# Appendix. Intracule and extracule of the harmonic two-electron model

## 1. Premises and definitions

Two electrons move in an isotropic harmonic potential of angular frequency $\omega>0$ and repel each other by Coulomb's law. The treatment is non-relativistic and uses Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr and energies in hartree. The Hamiltonian is

$$H=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right)+\tfrac12\omega^2\left(r_1^2+r_2^2\right)+\frac{1}{|\mathbf r_1-\mathbf r_2|}. \tag{1}$$

Its spatial ground state $\Psi$, of energy $E$, is taken real and normalised to one.

We use the Perron–Frobenius theorem for Schrödinger operators: with a confining potential whose singularities are of Coulomb type, the lowest level is non-degenerate and its eigenfunction can be chosen positive. Two consequences follow. First, any positive eigenfunction is the ground state, because it cannot be orthogonal to it. Second, the ground state is unchanged by any rotation or exchange of coordinates that leaves the Hamiltonian unchanged. Hence $\Psi$ is symmetric in the two electrons, and the Pauli principle makes the spin state a singlet.

The relative and centre-of-mass coordinates are

$$\mathbf u=\mathbf r_1-\mathbf r_2,\qquad \mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2). \tag{2}$$

The intracule density $I$ and the extracule density $X$ are the probability densities of these two vectors:

$$I(\mathbf u)=\int\Psi^2\,\delta(\mathbf r_1-\mathbf r_2-\mathbf u)\,d^3r_1\,d^3r_2,$$

$$X(\mathbf R)=\int\Psi^2\,\delta\!\left(\tfrac12(\mathbf r_1+\mathbf r_2)-\mathbf R\right)d^3r_1\,d^3r_2. \tag{3}$$

Each integrates to one, the number of electron pairs. Since $\Psi$ is rotationally invariant, they depend on the lengths $u$ and $R$ alone. The radial intracule is

$$P(u)=4\pi u^2I(u),\qquad \int_0^\infty P(u)\,du=1, \tag{4}$$

and $I(0)$ is called the on-top value. The extracule is quoted as a density in three dimensions, without a factor $4\pi R^2$. A subscript 0 on a wave function, density or average refers to the same system with the repulsion removed.

## 2. Separation of the motion

Inverting (2) gives $\mathbf r_1=\mathbf R+\mathbf u/2$ and $\mathbf r_2=\mathbf R-\mathbf u/2$. For each Cartesian component the Jacobian has modulus one, so $d^3r_1\,d^3r_2=d^3R\,d^3u$. By the chain rule,

$$\nabla_1=\tfrac12\nabla_R+\nabla_u,\qquad \nabla_2=\tfrac12\nabla_R-\nabla_u .$$

The cross terms cancel in the sums of squares:

$$\nabla_1^2+\nabla_2^2=\tfrac12\nabla_R^2+2\nabla_u^2,\qquad r_1^2+r_2^2=2R^2+\tfrac12u^2. \tag{5}$$

The Hamiltonian therefore splits as $H=H_R+H_u$, with

$$H_R=-\tfrac14\nabla_R^2+\omega^2R^2,\qquad H_u=-\nabla_u^2+\tfrac14\omega^2u^2+\frac1u. \tag{6}$$

Let $\chi(R)$ and $\phi(u)$ be the normalised ground states of $H_R$ and $H_u$. Both are positive and spherically symmetric. Their product is a positive eigenfunction of $H$, so $\Psi=\chi\phi$. Inserting this product in (3) and integrating over the other coordinate gives

$$X(R)=\chi(R)^2,\qquad I(u)=\phi(u)^2,\qquad \Psi^2=X(R)\,I(u). \tag{7}$$

The centre of mass and the separation are thus statistically independent, and the two densities together determine the whole pair density.

## 3. The extracule

The operator $H_R$ describes an oscillator of mass 2 and frequency $\omega$. From

$$\nabla_R^2e^{-\omega R^2}=\left(4\omega^2R^2-6\omega\right)e^{-\omega R^2}$$

it follows that $H_Re^{-\omega R^2}=\tfrac32\omega\,e^{-\omega R^2}$. This eigenfunction is positive and is therefore the ground state. The Gaussian integral $\int e^{-2\omega R^2}d^3R=(\pi/2\omega)^{3/2}$ normalises it, and

$$X(R)=\left(\frac{2\omega}{\pi}\right)^{3/2}e^{-2\omega R^2},\qquad \langle R^2\rangle=\frac{3}{4\omega}. \tag{8}$$

The repulsion did not enter this calculation. If $1/u$ is replaced by any potential $w(u)$ for which $H_u$ has a normalisable ground state, (6) keeps its form and $H_R$ is unchanged. The extracule (8) is therefore independent of the interaction at every frequency, and the whole effect of the repulsion on the pair density lies in the intracule.

## 4. The relative motion at general frequency

### Reduced equation

Write $\varepsilon$ for the lowest eigenvalue of $H_u$, so that $E=\tfrac32\omega+\varepsilon$. For a spherically symmetric function the eigenvalue equation is

$$-\phi''-\frac2u\phi'+\left(\tfrac14\omega^2u^2+\frac1u\right)\phi=\varepsilon\phi. \tag{9}$$

Without the repulsion this is an oscillator of mass $1/2$, with energy $\tfrac32\omega$ and

$$\phi_0=\left(\frac{\omega}{2\pi}\right)^{3/4}e^{-\omega u^2/4},\qquad P_0=\sqrt{\frac2\pi}\,\omega^{3/2}u^2e^{-\omega u^2/2}. \tag{10}$$

Put $\phi=\phi_0\,g$ and $\Delta=\varepsilon-\tfrac32\omega$. Then $g>0$, $P=P_0g^2$ and $E=3\omega+\Delta$. Since $\phi_0'/\phi_0=-\omega u/2$, substitution in (9) gives

$$-g''-\left(\frac2u-\omega u\right)g'+\frac gu=\Delta\,g. \tag{11}$$

The repulsion is positive, so $\Delta>0$. The variational principle with the trial function $\phi_0$ gives an upper bound:

$$0<\Delta\le\int_0^\infty\frac{P_0}{u}\,du=\sqrt{\frac{2\omega}{\pi}}. \tag{12}$$

### Cusp condition

The origin is a regular singular point of (11), with indicial exponents $0$ and $-1$. A solution that behaves as $1/u$ is excluded, because its three-dimensional Laplacian contains a delta function that no other term balances. We therefore set $g=\sum_{k\ge0}a_ku^k$ with $a_0\ne0$. The coefficients of $u^{-1}$ and of $u^k$ in (11) give

$$a_1=\tfrac12a_0,\qquad (k+2)(k+3)\,a_{k+2}=a_{k+1}+(k\omega-\Delta)\,a_k\quad(k\ge0). \tag{13}$$

The first relation expresses the cancellation of the Coulomb singularity by the kinetic term $-2g'/u$. Because $\phi_0'(0)=0$, it implies $\phi'(0)=\tfrac12\phi(0)$. With $I=\phi^2$ this becomes the intracule cusp condition

$$I'(0)=I(0), \tag{14}$$

which holds for every $\omega$. As $I(0)>0$, the point $\mathbf u=0$ is a conical local minimum of the intracule density.

### Shape of the hole

We define the hole as $P-P_0$, taking the non-interacting pair in the same trap as the reference. Since $P_0'/P_0=2/u-\omega u$, equation (11) can be written

$$\left(P_0\,g'\right)'=P_0\left(\frac1u-\Delta\right)g. \tag{15}$$

The quantity $P_0g'=4\pi u^2(\phi_0\phi'-\phi\phi_0')$ vanishes at the origin. It also vanishes at infinity, where both bound states decay. By (15) it rises for $u<1/\Delta$ and falls for $u>1/\Delta$, so it is positive for all $u>0$. Hence $g$ is strictly increasing.

Both $P_0$ and $P_0g^2$ integrate to one, so $g$ must pass through the value one, and it does so at a single separation $u_c$. The hole is negative for $0<u<u_c$ and positive for $u>u_c$, and its integral is zero. We call $u_c$ the hole radius.

## 5. Closed form at $\omega=1/2$

### Termination of the series

Suppose that $g$ is a polynomial of degree $n$. The cusp relation $a_1=a_0/2$ requires $n\ge1$. Setting $a_{n+1}=a_{n+2}=0$ in (13), first for $k=n$ and then for $k=n-1$, gives

$$\Delta=n\omega,\qquad a_n=\omega\,a_{n-1}. \tag{16}$$

Conversely, these two conditions make $a_{n+1}$ and $a_{n+2}$ vanish, and the recurrence then makes all later coefficients vanish.

For $n=1$ the second condition reads $a_1=\omega a_0$. Comparison with the cusp relation fixes $\omega=1/2$. Then

$$g\propto1+\tfrac12u,\qquad \Delta=\tfrac12,\qquad \varepsilon=\tfrac54,\qquad E=2. \tag{17}$$

This solution is positive and is therefore the ground state. At this frequency $\chi\propto e^{-R^2/2}$ and $\phi_0\propto e^{-u^2/8}$. By (5), $R^2/2+u^2/8=(r_1^2+r_2^2)/4$, so

$$\Psi=C\left(1+\tfrac12u\right)e^{-(r_1^2+r_2^2)/4}. \tag{18}$$

No higher frequency has a polynomial $g$ in its ground state. Indeed, $\Delta=n\omega$ and the bound (12) require $\omega\le2/(\pi n^2)$. For $n\ge2$ this gives $\omega\le1/(2\pi)<1/2$, and $n=1$ has just been solved.

### Normalisation and result

By (10) and (17), $P$ is proportional to $u^2(1+u+u^2/4)e^{-u^2/4}$. The substitution $y=u^2/4$ gives the integrals

$$M_k=\int_0^\infty u^ke^{-u^2/4}\,du=2^k\,\Gamma\!\left(\frac{k+1}{2}\right),$$

of which we need

$$M_1=2,\quad M_2=2\sqrt\pi,\quad M_3=8,\quad M_4=12\sqrt\pi,\quad M_5=64,\quad M_6=120\sqrt\pi .$$

The normalisation integral is

$$N=M_2+M_3+\tfrac14M_4=8+5\sqrt\pi. \tag{19}$$

Together with (8) at $\omega=1/2$, this gives the radial intracule and the extracule of the ground state:

$$\boxed{P(u)=\frac{u^2\left(1+\tfrac12u\right)^2e^{-u^2/4}}{8+5\sqrt\pi},\qquad X(R)=\pi^{-3/2}e^{-R^2}.} \tag{20}$$

The factorisation (7) then fixes the constant in (18) as $C^{-2}=4\pi^{5/2}N$.

### Consequences

The intracule density and its expansion about coalescence are

$$I(u)=\frac{\left(1+\tfrac12u\right)^2e^{-u^2/4}}{4\pi N}=\frac{1+u-\tfrac14u^3+O(u^4)}{4\pi N}, \tag{21}$$

in agreement with (14). The logarithmic derivative of $I$ is $2/(2+u)-u/2$. It vanishes where $u^2+2u-4=0$, so $I$ rises from the cusp to a maximum at $u=\sqrt5-1$.

At this frequency (10) gives $P_0=u^2e^{-u^2/4}/(2\sqrt\pi)$, so that $g^2=2\sqrt\pi\,(1+u/2)^2/N$. Evaluating this at $u=0$ gives the on-top ratio, and setting it equal to one gives the hole radius:

$$\frac{I(0)}{I_0(0)}=\frac{2\sqrt\pi}{8+5\sqrt\pi},\qquad u_c=2\left(\sqrt{\frac52+\frac{4}{\sqrt\pi}}-1\right). \tag{22}$$

The moments of (20) are $\langle u^k\rangle=(M_{k+2}+M_{k+3}+\tfrac14M_{k+4})/N$ for $k>-3$. In particular,

$$\left\langle\frac1u\right\rangle=\frac{4+2\sqrt\pi}{N},\qquad \langle u^2\rangle=\frac{64+42\sqrt\pi}{N}. \tag{23}$$

The first of these is the electron repulsion energy. The virial theorem for a bound state of $H_u$ states that twice the relative kinetic energy equals $\tfrac12\omega^2\langle u^2\rangle-\langle1/u\rangle$. Adding the potential energy to the kinetic energy gives

$$\varepsilon=\tfrac12\omega^2\langle u^2\rangle+\tfrac12\left\langle\frac1u\right\rangle=\frac{10+\tfrac{25}{4}\sqrt\pi}{N}=\frac54,$$

so the intracule reproduces the eigenvalue in (17).

## 6. High frequency and large nuclear charge

### Common scaled form

Consider a two-electron ion with a fixed point nucleus of charge $Z$. Its Hamiltonian is (1) with the trap replaced by $-Z/r_1-Z/r_2$. Introduce scaled coordinates $\mathbf r_i=\lambda\mathbf x_i$ and $s=u/\lambda$, where

$$\lambda=\omega^{-1/2}\ \ \text{(trap)},\qquad \lambda=1/Z\ \ \text{(ion)}.$$

Both Hamiltonians then take the form

$$\lambda^2H=\sum_{i=1}^2\left[-\tfrac12\nabla_{x_i}^2+v(x_i)\right]+\frac{\lambda}{s}, \tag{24}$$

with $v=x^2/2$ for the trap and $v=-1/x$ for the ion. The limits $\omega\to\infty$ and $Z\to\infty$ are thus both the weak-coupling limit $\lambda\to0$. The choice $\omega=Z^2$ gives the two systems the same coupling and the same units of length and energy. The closed form (20) belongs to $\lambda=\sqrt2$.

In both systems the ground level at $\lambda=0$ is isolated and non-degenerate, and $1/s$ is bounded relative to the kinetic energy by Hardy's inequality. By the Kato–Rellich theorem, the scaled energy and wave function therefore have power series in $\lambda$ that converge for small $\lambda$.

For the ion, Kato's cusp theorem holds at coalescence points away from the nucleus. It states that the spherical average of $\Psi$ over the directions of $\mathbf u$ has the logarithmic derivative $1/2$ at $u=0$. The average of $\Psi^2$ then has the logarithmic derivative one, and integration over $\mathbf R$ gives (14) again. In terms of the scaled density $\tilde I(s)=\lambda^3I(\lambda s)$, both systems obey

$$\tilde I'(0)=\lambda\,\tilde I(0). \tag{25}$$

The cusp of the scaled intracule is therefore of first order in $\lambda$.

### Limiting densities

At $\lambda=0$ both electrons occupy one orbital, with a spherical density $\rho(x)$. For the trap, (10) gives

$$\tilde I_0(s)=(2\pi)^{-3/2}e^{-s^2/2},\qquad p_0(s)=4\pi s^2\tilde I_0=\kappa\,s^2e^{-s^2/2},\qquad \kappa=\sqrt{2/\pi}. \tag{26}$$

The moments of $p_0$ are

$$m_k=\langle s^k\rangle_0=\frac{2^{k/2+1}}{\sqrt\pi}\,\Gamma\!\left(\frac{k+3}{2}\right), \tag{27}$$

so that $\langle1/s\rangle_0=\kappa$ and $\langle s^2\rangle_0=3$.

For the ion the scaled energy is $-1$ and $\rho=e^{-2x}/\pi$. The intracule is the integral of $\rho(x)\rho(|\mathbf x-\mathbf s|)$ over $\mathbf x$. Replacing the polar angle by the distance $y=|\mathbf x-\mathbf s|$ gives

$$\tilde I_0^{\rm ion}(s)=\frac{2\pi}{s}\int_0^\infty x\rho(x)\int_{|x-s|}^{x+s}y\rho(y)\,dy\,dx .$$

The inner integrand $ye^{-2y}$ has the antiderivative $-\tfrac14(2y+1)e^{-2y}$. Splitting the outer integral at $x=s$ then yields

$$\tilde I_0^{\rm ion}(s)=\frac{e^{-2s}}{2\pi s}\left(\frac{s^3}{3}+\frac{s^2}{2}+\frac s4\right)=\frac{3+6s+4s^2}{24\pi}\,e^{-2s}. \tag{28}$$

This density has the on-top value $1/(8\pi)$ and the moments $\langle1/s\rangle_0=5/8$ and $\langle s^2\rangle_0=6$. Both (26) and (28) have zero slope at $s=0$, as (25) requires.

At $\lambda=0$ the pair density of either system is unchanged by $\mathbf r_2\to-\mathbf r_2$, which turns $\mathbf u$ into $2\mathbf R$. The two vectors then have the same distribution, and

$$X_0(R)=8\,I_0(2R). \tag{29}$$

For the trap, Section 3 shows that $X=X_0$ at every coupling. That proof used the splitting (5) of the harmonic potential, so for the ion (29) is claimed at $\lambda=0$ alone.

## 7. The trap intracule to first order

### Perturbation equation

Section 5 showed that the series for $g$ does not terminate for $\omega>1/2$, so we expand in $\lambda$. In scaled form, (15) is

$$\mathcal Lg+\frac\lambda s\,g=\eta\,g,\qquad \mathcal L=-\frac1{p_0}\frac{d}{ds}\,p_0\frac{d}{ds},\qquad \eta=\lambda^2\Delta. \tag{30}$$

The operator $\mathcal L$ is self-adjoint with the weight $p_0$ and annihilates constants. Hence $\langle\mathcal LF\rangle_0=0$ for every $F$ in its domain.

Insert $g=1+\lambda f+\lambda^2f_2+\dots$ and $\eta=\lambda\eta_1+\lambda^2\eta_2+\dots$. The normalisation $\langle g^2\rangle_0=1$ gives $\langle f\rangle_0=0$. The first two orders of (30) are

$$\mathcal Lf=\eta_1-\frac1s,\qquad \mathcal Lf_2+\frac fs=\eta_1f+\eta_2. \tag{31}$$

Averaging them with $p_0$ gives $\eta_1=\kappa$ and $\eta_2=\langle f/s\rangle_0$.

One integration of the first equation, starting from the origin, gives

$$p_0f'=\int_0^sp_0(t)\left(\frac1t-\kappa\right)dt=\kappa\left[\operatorname{erfc}\frac{s}{\sqrt2}-e^{-s^2/2}+\kappa s\,e^{-s^2/2}\right].$$

The integral rises for $s<1/\kappa$ and then falls to zero at infinity. Thus $f'>0$, and since $\langle f\rangle_0=0$, the function $f$ has a single zero $s_c$. Dividing by $p_0$,

$$f'(s)=\frac{e^{s^2/2}\operatorname{erfc}(s/\sqrt2)-1+\kappa s}{s^2}. \tag{32}$$

### Integration constant

To find $f(0)$ we expand in the eigenfunctions of $\mathcal L$. With $y=s^2/2$, the eigenvalue equation of $\mathcal L$ is Laguerre's equation. Its solutions $\ell_n(s)=L_n^{(1/2)}(s^2/2)$ form a complete orthogonal set, with

$$\mathcal L\ell_n=2n\,\ell_n,\qquad \langle\ell_n^2\rangle_0=\ell_n(0)=(2n+1)\,b_n,\qquad b_n=\frac{1}{4^n}\binom{2n}{n}.$$

The $b_n$ are the Taylor coefficients of $(1-t)^{-1/2}$. The Laguerre generating function is

$$\sum_{n\ge0}L_n^{(1/2)}(y)\,t^n=(1-t)^{-3/2}e^{-yt/(1-t)}.$$

Its integral against $e^{-y}$ over $y>0$ equals $(1-t)^{-1/2}$. Since $p_0\,ds/s=\kappa e^{-y}dy$, it follows that $\langle\ell_n/s\rangle_0=\kappa b_n$. Projecting the first of equations (31) on each $\ell_n$ with $n\ge1$ now gives

$$f(s)=-\kappa\sum_{n\ge1}\frac{\ell_n(s)}{2n(2n+1)}. \tag{33}$$

The bound $|\ell_n(s)|\le\ell_n(0)e^{s^2/4}$ and the decay of $b_n$ as $n^{-1/2}$ make this series uniformly convergent on bounded intervals, so it may be evaluated at $s=0$. The sums required follow by integrating $\sum_{n\ge1}b_nt^{2n}=(1-t^2)^{-1/2}-1$ term by term, with and without a factor $1/t$:

$$\sum_{n\ge1}\frac{b_n}{2n}=\Big[-\ln\big(1+\sqrt{1-t^2}\big)\Big]_0^1=\ln2,\qquad \sum_{n\ge1}\frac{b_n}{2n+1}=\frac\pi2-1 .$$

The first sum gives $f(0)$. The difference of the two gives $\langle f/s\rangle_0$:

$$f(0)=-\kappa\ln2,\qquad \eta_2=-\kappa^2\sum_{n\ge1}\frac{b_n}{2n(2n+1)}=1-\frac2\pi(1+\ln2). \tag{34}$$

### Result

Insert the everywhere convergent series $e^{z^2}\operatorname{erfc}z=\sum_{k\ge0}(-z)^k/\Gamma(1+k/2)$ in (32). Its first two terms cancel against $-1+\kappa s$, and integration gives

$$f(s)=-\kappa\ln2+\sum_{k\ge2}\frac{(-1)^k\,s^{k-1}}{(k-1)\,2^{k/2}\,\Gamma(1+k/2)}. \tag{35}$$

At fixed $s$ the scaled radial intracule is therefore

$$p(s)=\lambda P(\lambda s)=p_0(s)\left[1+2\lambda f(s)+O(\lambda^2)\right]. \tag{36}$$

The term $k=2$ in (35) is $s/2$, so (36) satisfies the cusp condition (25) to first order.

Because $s^2=3-2\ell_1$, the term $n=1$ of (33) gives $\langle s^2f\rangle_0=\kappa/2$. Returning to atomic units, we obtain

$$E=\lambda^{-2}\left[3+\kappa\lambda+\eta_2\lambda^2+O(\lambda^3)\right],\qquad \frac{I(0)}{I_0(0)}=1-2\kappa\lambda\ln2+O(\lambda^2),$$

$$\left\langle\frac1u\right\rangle=\lambda^{-1}\left[\kappa+2\eta_2\lambda+O(\lambda^2)\right],\qquad \langle u^2\rangle=\lambda^2\left[3+\kappa\lambda+O(\lambda^2)\right]. \tag{37}$$

To leading order, the hole radius and the probability $q$ that the repulsion moves from inside it to outside it are

$$u_c=\lambda s_c,\qquad q=-2\lambda\int_0^{s_c}p_0f\,ds. \tag{38}$$

Both decrease as $\omega^{-1/2}$, while the logarithmic slope $I'(0)/I(0)$ stays equal to one.

## 8. Numerical illustration

Take an ion with $Z$ = 10 and the trap with the same coupling, $\omega=Z^2$ = 100, for which $\lambda$ = 0.10.

To test (37) without expanding in $\lambda$, we also solve (30) by the Rayleigh–Ritz method, with $g=\sum_{k=0}^{7}c_ks^k$. One integration by parts gives the Hamiltonian and overlap matrices in terms of the moments (27):

$$A_{jk}=jk\,m_{j+k-2}+\lambda\,m_{j+k-1},\qquad S_{jk}=m_{j+k}.$$

The lowest root of $A\mathbf c=\eta S\mathbf c$ gives the energy $(3+\eta)/\lambda^2$. With $\mathbf c^{\mathsf T}S\mathbf c=1$, the on-top ratio is $c_0^2$, and the moments are $\langle s^n\rangle=\sum_{jk}c_jc_km_{j+k+n}$.

In the table, the zeroth-order columns follow from (26)–(29). The first-order column keeps the terms of (37) through relative order $\lambda$. The extracule of the trap is (8) in all three trap columns.

| Quantity | Trap, zeroth order | Trap, first order | Trap, Ritz | Ion, zeroth order |
|---|---|---|---|---|
| $E$ (hartree) | 300.000 | 307.979 | 307.902 | -100.000 |
| $I(0)$ (bohr$^{-3}$) | 63.49 | 56.47 | 56.84 | 39.79 |
| $\langle1/u\rangle$ (hartree) | 7.979 | 7.823 | 7.826 | 6.250 |
| $\langle u^2\rangle$ (bohr$^2$) | 0.03000 | 0.03080 | 0.03080 | 0.06000 |
| $X(0)$ (bohr$^{-3}$) | 507.9 | 507.9 | 507.9 | 318.3 |

Adding the second-order energy, $\eta_2$ = −0.07789 hartree, to the first-order entry gives 307.901 hartree, against the Ritz value of 307.902 hartree. The cusp condition is not imposed on the Ritz function, which yields $I'(0)/I(0)=2c_1/(\lambda c_0)$ = 0.999 per bohr, against the value one in (14).

The zero of (35) lies at $s_c$ = 1.527. By (38), the leading-order hole radius is 0.153 bohr and the displaced probability is $q$ = 0.0143. The on-top ratio $I(0)/I_0(0)$ is 0.8894 to first order and 0.8952 from the Ritz function, and these differ by less than $\lambda^2$. For the closed form at $\omega=1/2$, (22) gives a hole radius of 2.36 bohr and an on-top ratio of 0.210. Raising the frequency from $1/2$ to 100 thus contracts the hole and reduces its relative depth at coalescence, while the cusp condition (14) and the interaction-independent extracule (8) hold at both frequencies.

The plot below shows the scaled hole divided by the coupling, $(p-p_0)/\lambda$, against $s=u/\lambda$, for the first-order result (36), the Ritz function at $\omega$ = 100 and the closed form (20) at $\omega=1/2$. At $\lambda$ = 0.10 the Ritz curve lies close to the first-order curve $2p_0f$, which is negative below $s_c$ and positive above it. At $\lambda=\sqrt2$ the hole has a similar shape, but it is shallower per unit coupling and its zero moves out from $s$ = 1.53 to 1.67.

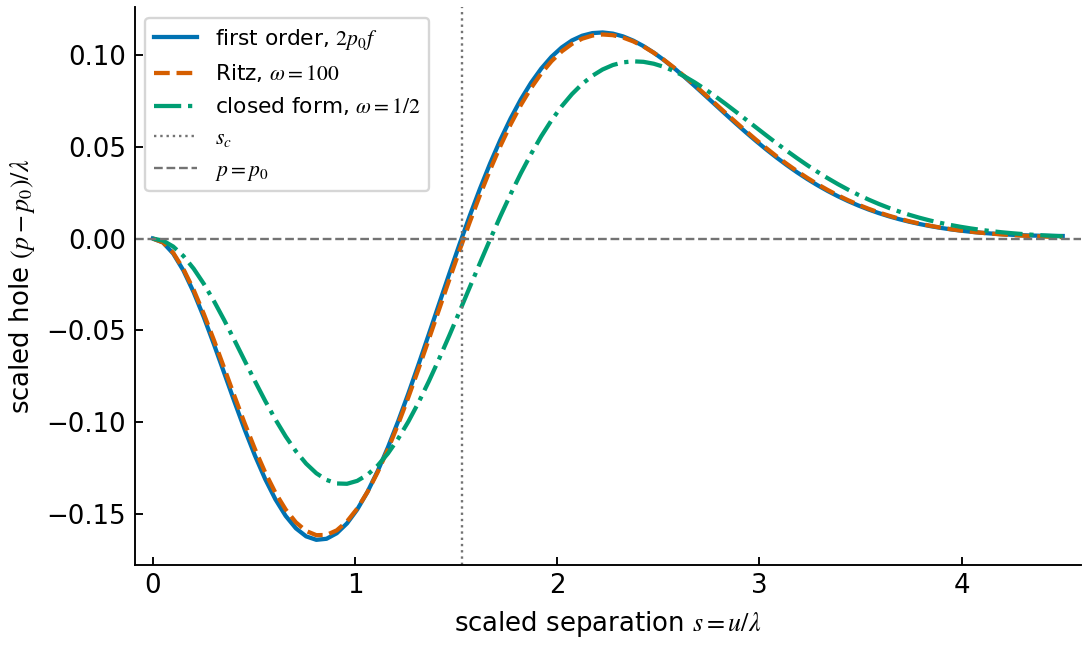

